Dear colleague,

The electrostriction formula for your capacitor assumes that the polarisation of the liquid, at fixed density, is proportional to the field. Below I show where this assumption enters, derive the term of order $E^4$ that appears when it is dropped, and evaluate that term for a model of the water in your cell at a field of $10^{8}$~V/m. With the reference parameters of the model, this first correction lowers the predicted compression by 3.1 per cent.

\subsection*{The equilibrium condition}

Take rigid parallel plates held at a fixed voltage, so that the Maxwell field $E$ is the voltage divided by the gap. The gap communicates with a large field-free reservoir of temperature $T$, chemical potential $\mu$, pressure $p$ and number density $\rho_r$. The liquid is insulating and isotropic, has one component and stays in one phase. Its free energy is the volume integral of a smooth local function, its density $\rho$ is uniform between the plates, and edge and surface contributions are left out. All derivatives are taken at fixed $T$. I use SI units, with displacement $D=\varepsilon_0E+P$, polarisation $P$ and relative permittivity $\varepsilon$. To obtain the Gaussian form of the electrostriction formula, replace $\varepsilon_0E^2/2$ by $E^2/8\pi$.

The Helmholtz free energy per volume, $f(\rho,D)$, obeys $\partial f/\partial D=E$. Since the gap exchanges charge with the voltage source and molecules with the reservoir, equilibrium minimises $\omega=f-ED-\mu\rho$. At fixed density the transform $f-ED$ changes by $-D\,dE$. Integrating from zero field, where the free energy density is $f_0(\rho)$, gives
\begin{equation}
\omega=f_0(\rho)-\mu\rho-\frac{\varepsilon_0E^2}{2}-\psi(\rho,E),
\qquad
\psi(\rho,E)=\int_0^E P(\rho,\tilde E)\,d\tilde E .
\label{eq:omega}
\end{equation}
Write $\mu_0(\rho)=df_0/d\rho$ for the chemical potential without a field, so that $\mu=\mu_0(\rho_r)$. Setting $\partial\omega/\partial\rho=0$ at fixed $E$ yields
\begin{equation}
\mu_0(\rho)-\mu_0(\rho_r)=\left(\frac{\partial\psi}{\partial\rho}\right)_E .
\label{eq:balance}
\end{equation}
No form of $P(\rho,E)$ has been chosen up to this point.

The left side is a property of the field-free liquid. Let $K=1/\kappa_T=\rho\,dp/d\rho$ be its isothermal bulk modulus, taken to be positive, and let $n=dK/dp$. The Gibbs--Duhem relation gives $d\mu_0/d\rho=K/\rho^2$, and the definition of $n$ gives $d\ln K/d\ln\rho=n$. In terms of the relative density change $u=(\rho-\rho_r)/\rho_r$, therefore,
\begin{equation}
\rho_r\kappa_T\,[\mu_0(\rho)-\mu_0(\rho_r)]=u+\frac{n-2}{2}\,u^2+O(u^3).
\label{eq:left}
\end{equation}
Here and below, material coefficients written without an argument are evaluated at $\rho_r$, and a prime denotes a derivative with respect to density.

\subsection*{Where linearity enters}

The assumption enters in the integral that defines $\psi$. If $P=\varepsilon_0[\varepsilon(\rho)-1]E$ holds over the whole charging path from zero to the final field, then $\psi=\varepsilon_0[\varepsilon(\rho)-1]E^2/2$. Inserting this in (\ref{eq:balance}) and keeping the first order in $u$ gives the electrostriction formula,
\begin{equation}
u_1=\kappa_T\Pi_1,
\qquad
\Pi_1=\rho_r\varepsilon'\,\frac{\varepsilon_0E^2}{2}.
\label{eq:leading}
\end{equation}
To this order, $\Pi_1$ is the excess pressure that would bring the field-free liquid to the same density. The factor $1/2$ in it comes from integrating a straight line, so a curved $P(E)$ changes the work of charging and, through its density dependence, the compression.

\subsection*{The first correction}

In an isotropic liquid $P$ is odd in $E$. The first departure from linearity is therefore cubic, and I define its coefficient $b$ by
\begin{equation}
P=\varepsilon_0\left\{[\varepsilon(\rho)-1]E-b(\rho)E^3\right\}+O(E^5).
\label{eq:cubic}
\end{equation}
With this sign, $b>0$ describes dielectric saturation. Both $\varepsilon$ and $b$ refer to fixed density, and $\varepsilon$ remains the zero-field permittivity. The charging integral becomes
\begin{equation}
\psi=\frac{\varepsilon_0}{2}[\varepsilon(\rho)-1]E^2-\frac{\varepsilon_0}{4}b(\rho)E^4+O(E^6).
\label{eq:psi}
\end{equation}

Because $u$ starts at order $E^2$, the terms in $u^2$ and $uE^2$ are of the same order as the new term and must be kept with it. Assume $\varepsilon'\neq0$, put $a=\rho_r\varepsilon''/\varepsilon'$, and expand $\varepsilon'(\rho)=\varepsilon'(1+au+\dots)$. Equations (\ref{eq:balance}), (\ref{eq:left}) and (\ref{eq:psi}) then give
\begin{equation}
u+\frac{n-2}{2}\,u^2=u_1\left[1+au-\frac{b'E^2}{2\varepsilon'}\right]+O(E^6).
\label{eq:second}
\end{equation}
On the branch that starts from $u=0$ at zero field, replacing $u$ by $u_1$ in the two terms $u^2$ and $u_1au$ makes an error of order $E^6$. The solution is
\begin{equation}
u=u_1\left[1+\delta_{\rm sat}+\delta_\rho+O(E^4)\right],
\label{eq:result}
\end{equation}
with
\begin{equation}
\delta_{\rm sat}=-\frac{b'E^2}{2\varepsilon'},
\qquad
\delta_\rho=\left(1+a-\frac n2\right)u_1 .
\label{eq:deltas}
\end{equation}
The term $\delta_{\rm sat}$ is the correction from dropping linearity. The term $\delta_\rho$ is present in a linear dielectric too, and comes from the change of the bulk modulus and of $\rho\varepsilon'(\rho)$ as the liquid is compressed.

The equivalent excess pressure follows from the field-free equation of state, $\Pi=K[u+(n-1)u^2/2+\dots]$. Substituting (\ref{eq:result}), I find that $n$ cancels:
\begin{equation}
\Pi=\Pi_1\left[1+\delta_{\rm sat}+\left(a+\tfrac12\right)u_1+O(E^4)\right].
\label{eq:pressure}
\end{equation}

Equation (\ref{eq:deltas}) contains the density derivative of $b$, so a polarisation curve at one density determines neither the size nor the sign of $\delta_{\rm sat}$. It also shows that you cannot obtain the correction by putting the ratio or the slope permittivity into (\ref{eq:leading}). The ratio $D/\varepsilon_0E=\varepsilon-bE^2$ would give $2\delta_{\rm sat}$, and the slope $\varepsilon_0^{-1}\partial D/\partial E=\varepsilon-3bE^2$ would give $6\delta_{\rm sat}$. Both substitutions miss the factor $1/4$ that the cubic term acquires in the charging integral.

\subsection*{A model for the saturation}

To obtain $b(\rho)$, I represent the water by a model polar liquid. Its molecules carry a dipole moment $m$ and are locked into groups of $g$ parallel dipoles. Each group rotates as an independent classical dipole of moment $gm$ in the field $E$. With $y=\rho/\rho_r=1+u$, the group size is a continuous function $g=g_ry^s$, where the exponent $s$ states how the alignment responds to compression. A linear background susceptibility $\chi_by$ is added, and the bulk modulus is $K(\rho)=Ky^n$ with constant $n$.

Averaging the Boltzmann factor of one group over the cosine $w$ of its angle to the field gives
\begin{equation}
\frac12\int_{-1}^{1}e^{Xw}\,dw=\frac{\sinh X}{X},
\qquad X=\frac{gmE}{k_BT}=xy^s,
\qquad x=\frac{g_rmE}{k_BT}.
\label{eq:average}
\end{equation}
Define $\ell(X)=\ln(\sinh X/X)$, whose derivative is the Langevin function $L(X)=\coth X-1/X$. The field lowers the free energy of each group by $k_BT\ell(X)$, and there are $\rho/g$ groups per volume, so
\begin{equation}
\psi=\frac{\varepsilon_0\chi_by\,E^2}{2}+\frac{\rho_rk_BT}{g_r}\,y^{1-s}\,\ell(xy^s).
\label{eq:model}
\end{equation}
Its field derivative is $P=\varepsilon_0\chi_byE+\rho mL(X)$, in which the dipolar part tends to $\rho m$ at large field.

Comparing the series $\ell(X)=X^2/6-X^4/180+\dots$ with (\ref{eq:psi}) identifies
\begin{equation}
\varepsilon(\rho)=1+\chi_by+\chi_oy^{1+s},
\qquad
b(\rho)E^2=\frac{\chi_ox^2}{15}\,y^{1+3s},
\qquad
\chi_o=\frac{\rho_rg_rm^2}{3\varepsilon_0k_BT}.
\label{eq:coefficients}
\end{equation}
Differentiation at $y=1$ gives $\rho_r\varepsilon'=\chi_b+(1+s)\chi_o$ and $\rho_r^2\varepsilon''=s(1+s)\chi_o$, which fix $u_1$, $a$ and $\delta_\rho$. The saturation correction is
\begin{equation}
\delta_{\rm sat}=-\frac{x^2}{30}\,\frac{(1+3s)\chi_o}{\chi_b+(1+s)\chi_o}.
\label{eq:modelsat}
\end{equation}
Its size is set by the square of $x$, the ratio of the dipolar energy of a group to the thermal energy.

The model can also be solved without expanding in the field, which gives a check on the truncation. Integrating $d\mu_0/d\rho=K(\rho)/\rho^2$ and differentiating (\ref{eq:model}) turns (\ref{eq:balance}) into
\begin{equation}
\frac{y^{n-1}-1}{n-1}=\kappa_T\left\{\frac{\varepsilon_0\chi_bE^2}{2}+\frac{\rho_rk_BT}{g_r}\,y^{-s}\left[(1-s)\ell(X)+sXL(X)\right]\right\}.
\label{eq:full}
\end{equation}
I solve this numerically for the root near $y=1$ and write the result as $u=u_1(1+\delta_{\rm full})$.

\subsection*{The size of the correction}

At $T=300$~K I assume a density $\rho_r=33$~nm$^{-3}$, a bulk modulus $K=2$~GPa with $n=6$, a dipole moment $m=2$~debye, a group size $g_r=6$ and a background susceptibility $\chi_b=1$. For the reference case I assume $s=0$, a group size independent of density. Every number that follows rests on these assumed parameters and belongs to the model.

They give $\chi_o=80.1$ and $\varepsilon=82.1$. At your field $x=0.966$, and the cubic term lowers $D/\varepsilon_0E$ at fixed density by $bE^2=4.99$. The leading formula (\ref{eq:leading}) predicts $\Pi_1=3.59$~MPa and a compression of 0.180 per cent. The corrections are $\delta_{\rm sat}=-3.07$ per cent and $\delta_\rho=-0.36$ per cent of that prediction. With both included, the compression is 0.173 per cent, and (\ref{eq:pressure}) gives $\Pi=3.48$~MPa. Since $\delta_{\rm sat}$ scales as $E^2$, its magnitude passes one per cent at a field of 0.057~V/nm.

For $s=0$ the ratio of the two corrections is
\begin{equation}
\frac{\delta_\rho}{\delta_{\rm sat}}=5\left(\frac n2-1\right)\frac{\rho_rk_BT\kappa_T}{g_r}\left(1+\frac{\chi_b}{\chi_o}\right)^2 ,
\label{eq:ratio}
\end{equation}
which is independent of the field and equals $0.117$. Saturation is the larger correction because the model liquid is stiff: its modulus exceeds the ideal-gas pressure of the groups, $\rho_rk_BT/g_r$, by a factor of $87.8$.

To display the role of $b'$, I add two further assumed exponents, $s=-0.5$ and $s=0.5$. All three liquids have the same polarisation curve at the reservoir density, because $s$ drops out of (\ref{eq:model}) at $y=1$. Every entry after the first column is in per cent.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$s$ & $u_1$ & $\delta_{\rm sat}$ & $\delta_\rho$ & $\delta_{\rm sat}+\delta_\rho$ & $\delta_{\rm full}$\\
\hline
$-0.5$ & $0.091$ & $3.04$ & $-0.23$ & $2.81$ & $2.32$\\
$0$ & $0.180$ & $-3.07$ & $-0.36$ & $-3.43$ & $-3.24$\\
$0.5$ & $0.268$ & $-5.15$ & $-0.40$ & $-5.55$ & $-5.13$\\
\hline
\end{tabular}
\end{center}

The difference between the last two columns is the sum of all higher orders. It is less than a tenth of the first correction in the reference case and less than a quarter of it in each row. In the first row saturation increases the compression, although $b$ is positive. This follows from (\ref{eq:modelsat}), which changes sign at $s=-1/3$: below that exponent $b$ falls with density, so admitting more molecules reduces the cubic loss of polarisation.

The field $E$ is varied in the figure, which compares the first correction $\delta_{\rm sat}+\delta_\rho$ with the unexpanded result $\delta_{\rm full}$ for the three exponents, at $T=300$~K and with the other parameters unchanged. The first correction grows as $E^2$, raising the compression for $s=-0.5$ and lowering it for $s=0$ and $s=0.5$. In each case it overstates the size of the full correction, by a margin that is still small at your field of 0.10~V/nm but widens quickly beyond it.

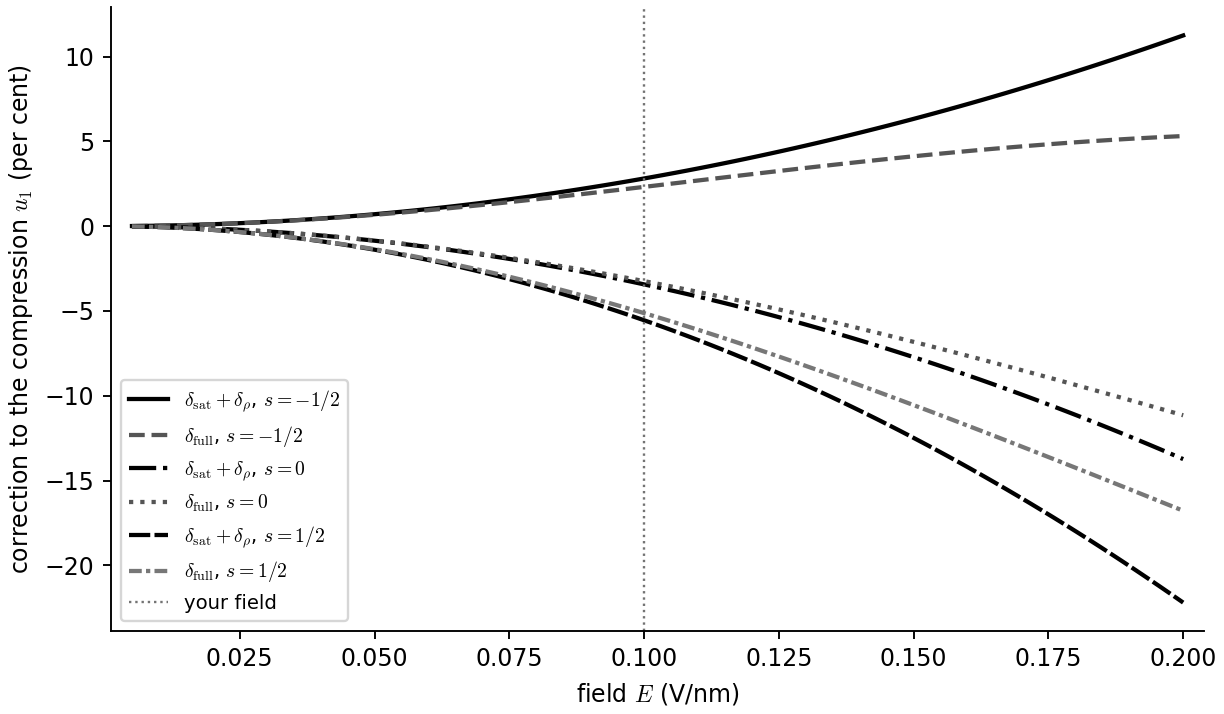

\subsection*{Obtaining the correction from your cell}

You can determine the correction without the model by recording the free charge per plate area, which equals $D$, against the field at several reservoir pressures. At equilibrium (\ref{eq:omega}) gives $d\omega=-\rho\,d\mu-D\,dE$, and equality of the mixed derivatives gives $(\partial\rho/\partial E)_\mu=(\partial D/\partial\mu)_E$. Integrating over the field and using $d\mu=dp/\rho_r$ in the reservoir, I obtain
\begin{equation}
u=\frac{\partial}{\partial p}\int_0^E D(p,\tilde E)\,d\tilde E .
\label{eq:maxwell}
\end{equation}
This relation uses no expansion in $E$. It requires that the density has reached equilibrium with the reservoir at each point of the charging curve.

Along such a curve the compression adds $\rho_r\varepsilon'u_1$ to the permittivity. The cubic coefficient of the open cell therefore differs from $b$:
\begin{equation}
D=\varepsilon_0\left(\varepsilon E-b_{\rm op}E^3\right)+O(E^5),
\qquad
b_{\rm op}=b-\frac{\varepsilon_0\kappa_T}{2}(\rho_r\varepsilon')^2 .
\label{eq:open}
\end{equation}
The reference model has $b_{\rm op}E^2=4.84$ at your field. Inserting (\ref{eq:open}) in (\ref{eq:maxwell}) gives the whole first correction in terms of two pressure derivatives,
\begin{equation}
\delta_{\rm sat}+\delta_\rho=-\frac{E^2}{2}\,\frac{db_{\rm op}/dp}{d\varepsilon/dp}.
\label{eq:measured}
\end{equation}
With $d/dp=\kappa_T\rho_r\,d/d\rho_r$, the first term of $b_{\rm op}$ reproduces $\delta_{\rm sat}$ and the second reproduces $\delta_\rho$, which confirms (\ref{eq:deltas}) by a second route.

Linearity enters once more if you infer the field from the charge, as $E_D=D/\varepsilon_0\varepsilon$. By (\ref{eq:open}), $E_D=E(1-b_{\rm op}E^2/\varepsilon+\dots)$, so the same compression, compared with the leading formula evaluated at $E_D$, reads
\begin{equation}
u=u_1(E_D)\left[1+\delta_{\rm sat}+\delta_\rho+\frac{2b_{\rm op}E^2}{\varepsilon}+O(E^4)\right].
\label{eq:charge}
\end{equation}
For the reference model at your field the correction in this bracket is $+8.4$ per cent, and the unexpanded model gives $+8.2$ per cent. For the reference model ($s=0$) the sign of the departure thus depends on how the field is assigned: the liquid is compressed less than (\ref{eq:leading}) predicts when the field is taken from the voltage, and more when it is taken from the charge and the zero-field permittivity.

With best wishes,

Your colleague in theory